We compared two truncations of the inverse-width series, $1/w=(1-u+u^2-\dots)/w_0$, on two prescribed line shapes with local width $w=w_0(1+u)$ and $w_0=10$ nm. In the slice model used here, resistivity is constant and current fills each cross-section uniformly, so local resistance is proportional to $1/w$. Each truncated series can therefore be drawn as the line whose resistance it describes (Fig. 1). In the neck, the eighth-order form is the better choice. At the centre of panel (a), the half-widths read from the black and dotted edges are about 0.5 and 0.8 nm, so this form recovers roughly 60% of the local resistance. The dashed edge recovers only a little over a quarter.

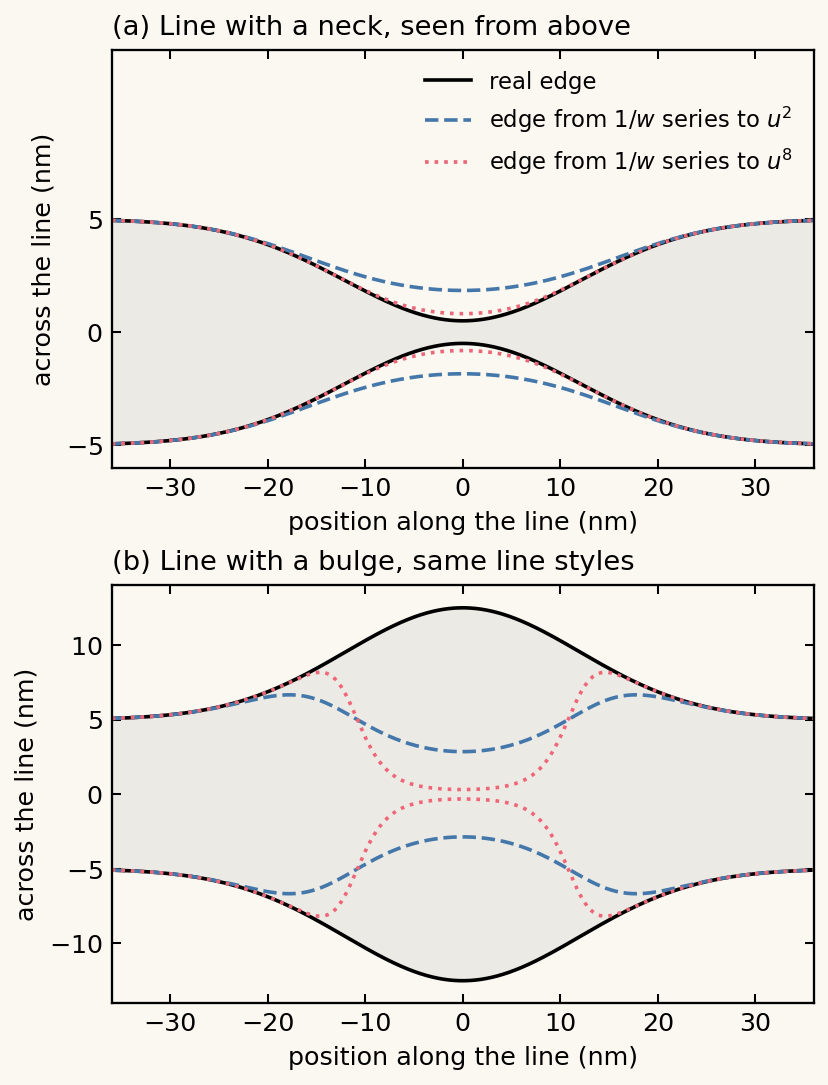

**Figure 1.** Edges of a metal line with (a) a neck and (b) a bulge, seen from above. Black: prescribed edge, with the metal shaded. Blue dashed and salmon dotted: edges of the line whose inverse width equals the series cut after $u^2$ and $u^8$, respectively. Both deviations $u$ are Gaussian in position, with a standard deviation of 12 nm and central values of $-0.9$ (neck) and $+1.5$ (bulge). The scale across the line is stretched relative to that along it.

The bulge divides the choice by position. On its outer flanks the dotted edge follows the metal further in, but the dashed edge is the closer one between the two places where they cross. A vertical line from either crossing in panel (b) to the black edge shows what sets this boundary: the real line has there reached twice its unperturbed width. The reason is that a series cut after an even power $u^N$ represents a width

$$w_N=\frac{w}{1+u^{N+1}},$$

so the relative error in local resistance is $u^{N+1}$. Higher order suppresses this error for $|u|<1$ and amplifies it for $u>1$. At $u=1$ every even truncation returns exactly $w_0$. Further in, both turn the bulge into a constriction, and the dotted opening at its centre is even tighter than the real neck in panel (a). Second order wins here only by failing less: its local resistance is more than four times too large, whereas a straight edge at $\pm5$ nm, the zeroth-order form, would be wrong by a factor of 2.5.

Which truncation suits a whole rough line thus depends on how often its width exceeds $2w_0$. For Gaussian width fluctuations with a standard deviation of $0.2\,w_0$, that threshold lies five standard deviations from the mean, and the higher order pays off. Averaging over widths above 1 nm gives $w_0\langle1/w\rangle=1.0462$, against 1.0460 from the Gaussian-averaged series through $u^8$ and 1.0400 through $u^2$.